# Minimum oxide thickness for a failure target

## Statement

The cell model of oxide breakdown rests on three premises.

1. A film of area $A$ and thickness $t_{ox}$ consists of cubic cells of edge $a_0$, arranged in $N=A/a_0^2$ columns of $n=t_{ox}/a_0$ cells. Both $N$ and $n$ are positive integers.
2. Each cell is defective at time $t$, independently of the others, with probability $\lambda=(t/\tau)^\alpha$, where $\alpha>0$. At $t=\tau$ this power law would fill every cell, and $\lambda=1$ thereafter. The parameters $a_0$, $\alpha$ and $\tau$ do not depend on $A$ or $t_{ox}$.
3. The film has broken down once every cell of some column is defective.

Let the target $F$, with $0<F<1$, be the largest allowed cumulative failure probability at a service time $0<t_s<\tau$. Define

$$L=\ln\frac{\tau}{t_s},\qquad \Lambda=\ln\frac{N}{F},\qquad H=-\ln(1-F),\qquad q=1-(1-F)^{1/N}.$$

Meeting the target is equivalent to

$$t_{ox}\ge d_{\min}=\frac{a_0\ln(1/q)}{\alpha L}.\tag{1}$$

For $F\ll1$ this becomes

$$t_{ox}\ge d_0=\frac{a_0\ln\left[A/(a_0^2F)\right]}{\alpha\ln(\tau/t_s)}=\frac{a_0\Lambda}{\alpha L}.\tag{2}$$

Condition (2) is sufficient for any $F$, and its margin obeys

$$0\le d_0-d_{\min}\le\frac{a_0}{\alpha L}\ln\frac{H}{F}.\tag{3}$$

The thinnest admissible film has $\lceil d_{\min}/a_0\rceil$ cells per column, the ratio being rounded up to an integer.

## Proof

A column is completely defective with probability $\lambda^n$. The film survives if none of its $N$ independent columns is, so its failure probability is

$$P=1-(1-\lambda^n)^N.\tag{4}$$

Since $P$ increases with $\lambda^n$, the condition $P\le F$ is equivalent to $\lambda^n\le q$. Thus $q$ is the failure probability allowed to one column. At the service time $\lambda=e^{-\alpha L}$, and taking logarithms gives

$$n\alpha L\ge\ln(1/q),\tag{5}$$

which is (1) because $L>0$.

Bernoulli's inequality gives $F=1-(1-q)^N\le Nq$, while $q=1-e^{-H/N}\le H/N$. Hence $F/N\le q\le H/N$, whose logarithm yields (3). As $F\to0$ the ratio $H/F$ tends to 1, which proves (2).

## Dimensional analysis

The seven quantities $t_{ox}$, $A$, $a_0$, $t_s$, $\tau$, $\alpha$ and $F$ involve two dimensions, length and time. By Buckingham's theorem they form five groups: $n$, $N$, $t_s/\tau$, $\alpha$ and $F$. The bound therefore has the form $a_0f(N,t_s/\tau,\alpha,F)$. Scaling both times by a common factor leaves it unchanged, and scaling $a_0$ by $s$ and $A$ by $s^2$ multiplies it by $s$.

Equation (5) reduces the four arguments of $f$ to two. The demand $\ln(1/q)$ contains area and target. The protection $\alpha L$ is the amount by which each added cell lowers the logarithm of a column's failure probability. Their ratio is $d_{\min}/a_0$.

## Limits and crossovers

One parameter varies at a time, and $N$ and $n$ are treated as continuous in derivatives and expansions.

### Failure target

For small $F$ the binomial series gives $q=(F/N)\left[1+(1-1/N)F/2+O(F^2)\right]$, so

$$d_{\min}=d_0-\frac{a_0}{\alpha L}\left[\left(1-\frac1N\right)\frac F2+O(F^2)\right].\tag{6}$$

For larger targets put $x=H/N$, so that $q=1-e^{-x}=2e^{-x/2}\sinh(x/2)$. The second form gives the expansion for small $x$, and the first that for large $x$:

$$\ln\frac1q=\begin{cases}\ln(N/H)+x/2+O(x^2), & x\ll1,\\[2pt] e^{-x}+\tfrac12e^{-2x}+O(e^{-3x}), & x\gg1.\end{cases}\tag{7}$$

While $H\ll N$, the leading term is therefore (2) with $F$ replaced by $H$. The crossover lies at $H=N$, or $1-F=e^{-N}$. Beyond it $d_{\min}$ tends to zero as $(1-F)^{1/N}$.

### Area

At the smallest area, $N=1$, one has $q=F$ and $d_{\min}=d_0$. At large area the first line of (7) applies: the thickness grows as $\ln N$, with a correction $a_0H/(2N\alpha L)$.

In $\Lambda=\ln N+\ln(1/F)$ the two terms are equal at

$$A_*=a_0^2/F.$$

Below $A_*$ the target supplies the larger part of $d_0$, and above it the area does. On either side, a tenfold area or a tenfold stricter target adds the same thickness,

$$\Delta d=\frac{a_0\ln10}{\alpha L}.\tag{8}$$

### Service time

As $t_s\to0$ the bound falls as $1/L$, and one cell suffices for $t_s\le\tau q^{1/\alpha}$. Multiplying the service time by $k$ replaces $L$ by $L-\ln k$. For $|\ln k|<L$,

$$\frac{d_{\min}(kt_s)}{d_{\min}(t_s)}=\frac{1}{1-(\ln k)/L}=1+\frac{\ln k}{L}+\dots\tag{9}$$

At the other end put $t_s=\tau(1-\delta)$ with $\delta\ll1$. Then $L=\delta+\delta^2/2+\dots$, and the bound has a pole:

$$d_{\min}=\frac{a_0\ln(1/q)}{\alpha}\left[\frac1\delta-\frac12+O(\delta)\right].\tag{10}$$

The sensitivity $\partial\ln d_{\min}/\partial\ln t_s=1/L$ passes through 1 at $t_s=\tau/e$, the crossover between logarithmic growth and the pole.

Solving (5) for time shows that a film of $n$ cells reaches the target at

$$t_F=\tau q^{1/(\alpha n)}.\tag{11}$$

For $\alpha n\gg\ln(1/q)$ this is $\tau\left[1-\ln(1/q)/(\alpha n)+\dots\right]$. No finite thickness extends the service life to $\tau$.

### Exponent and cell size

By (1), $d_{\min}$ is proportional to $1/\alpha$ with no correction term. It diverges as $\alpha\to0$, where $\lambda\to1$, and meets the floor of one cell at $\alpha_*=\ln(1/q)/L$.

At fixed $A$, $\alpha$ and $\tau$, replacing $a_0$ by $sa_0$ multiplies $d_0$ by $s\left[1-(2\ln s)/\Lambda\right]$. Consequently

$$\frac{\partial\ln d_0}{\partial\ln a_0}=1-\frac2\Lambda.$$

For small cells $\Lambda$ is large, and $d_0$ tends to zero as $a_0$ times a logarithm. For the largest cell, $a_0=\sqrt A$, the logarithm takes its least value, $\Lambda=\ln(1/F)$. If $F<e^{-2}$, the turning point $\Lambda=2$ is out of reach, and $d_0$ increases with $a_0$ over the whole range.

### Fixed voltage

Now replace the constant $\tau$ of premise 2 by the assumed law $\tau=\tau_0e^{-\gamma E}$. Here $E=V/t_{ox}$ is the field at voltage $V\ge0$, and $\gamma>0$ and $\tau_0>t_s$ are constants. With $L_0=\ln(\tau_0/t_s)$ one has $nL=nL_0-\gamma V/a_0$, so (5) remains linear in thickness:

$$t_{ox}\ge d_V=\frac{\gamma\,(V+V_*)}{L_0},\qquad V_*=\frac{a_0\ln(1/q)}{\alpha\gamma}.\tag{12}$$

Any film satisfying (12) has $L>0$, so that $t_s<\tau$ holds.

For $V\ll V_*$ the thickness approaches (1) with $\tau=\tau_0$, with relative correction $V/V_*$. For $V\gg V_*$ it is set by a limiting field $E_\infty=L_0/\gamma$:

$$\frac{V}{d_V}=E_\infty\frac{V}{V+V_*}=E_\infty\left(1-\frac{V_*}{V}+\dots\right).$$

At the crossover, $V=V_*$, the allowed field is half of $E_\infty$.

## Numbers for an Al₂O₃ decoupling capacitor

Take $A$ = 1 mm², $F$ = 10⁻⁴ and $t_s$ = 3 × 10⁸ s. The assumed model parameters are $a_0$ = 1 nm, $\alpha$ = 0.4 and $\tau$ = 3 × 10¹⁴ s. All results below belong to this model and are not measured properties of Al₂O₃.

There are $N$ = 1.00 × 10¹² columns, with $\Lambda$ = 36.8 and $L$ = 13.8. Equation (2) gives $d_0$ = 6.67 nm, which exceeds $d_{\min}$ by 9.05 × 10⁻⁶ nm, in agreement with (6).

The thinnest admissible film has 7 cells per column and is 7.0 nm thick. By (4) it fails with probability 1.58 × 10⁻⁵, whereas one cell fewer gives 0.00397 and misses the target. By (11) it reaches the target at 5.79 × 10⁸ s.

| Change from the stated values | $d_0$ (nm) |
|---|---|
| None | 6.67 |
| Tenfold area | 7.08 |
| Tenfold stricter target | 7.08 |
| Tenfold service time | 8 |
| $\alpha$ halved | 13.3 |
| $a_0$ halved | 3.46 |

The area lies above $A_*$ = 10000 nm² and supplies 75% of $d_0$, each decade adding 0.417 nm. The service time lies below the crossover $\tau/e$ = 1.10 × 10¹⁴ s, on the logarithmic side. The exponent lies below $\alpha_*$ = 2.67, so a single cell does not suffice.

The service time $t_s$ is varied in the figure, which shows the bound (1) and its rounding to whole cells for $A$ = 1 mm², with $F$, $a_0$, $\alpha$ and $\tau$ held at their stated values. The bound grows slowly over many decades, passing 6.67 nm at the stated service time, and rises steeply toward the pole at $\tau$ as $t_s$ nears and passes $\tau/e$. The bound for a single column has the same shape and is lower by a constant factor of 4.0.

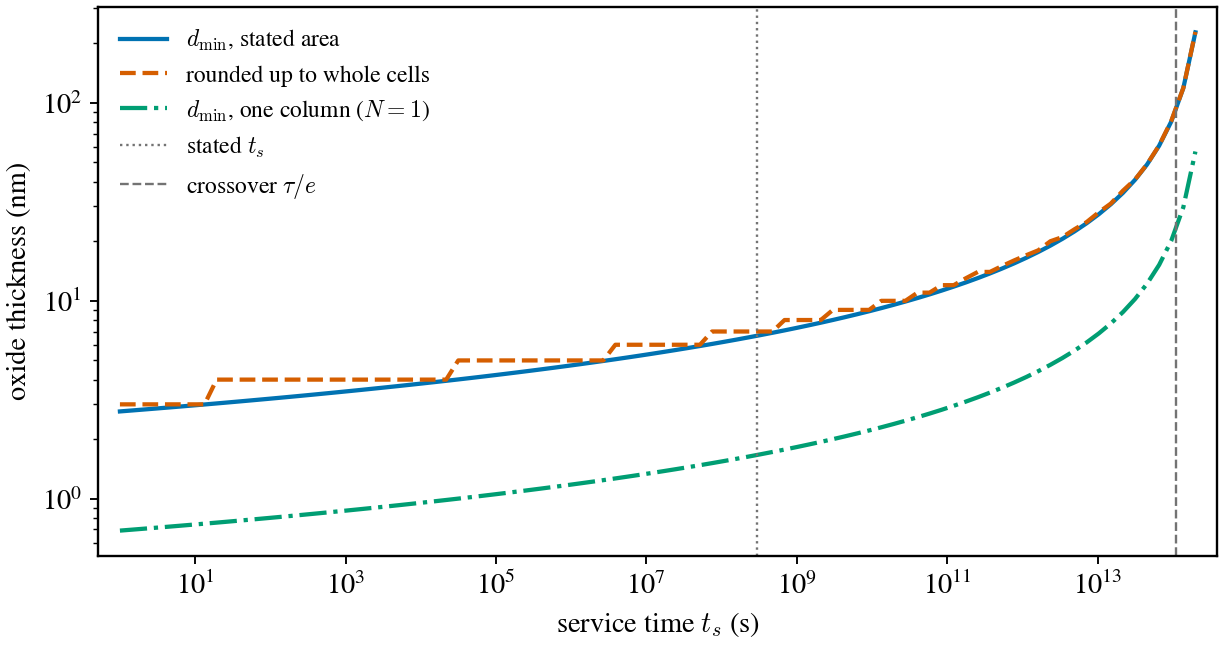

Assume that the film has the static dielectric constant of corundum along the $c$ axis, $\varepsilon_r$ = 11.614 (compiled value, Stokey 2021, temperature not stated). The parallel-plate formula $C=\varepsilon_r\varepsilon_0A/t_{ox}$ then gives 14.7 nF as the largest capacitance on this area that meets the target.

For the fixed-voltage law, assume $\tau_0$ = 3 × 10¹⁷ s and $\gamma$ = 40 nm/V. Then $V_*$ = 2.30 V and $E_\infty$ = 0.518 V/nm. A supply of 1.2 V lies below the crossover and requires $d_V$ = 6.76 nm, or 7 cells per column.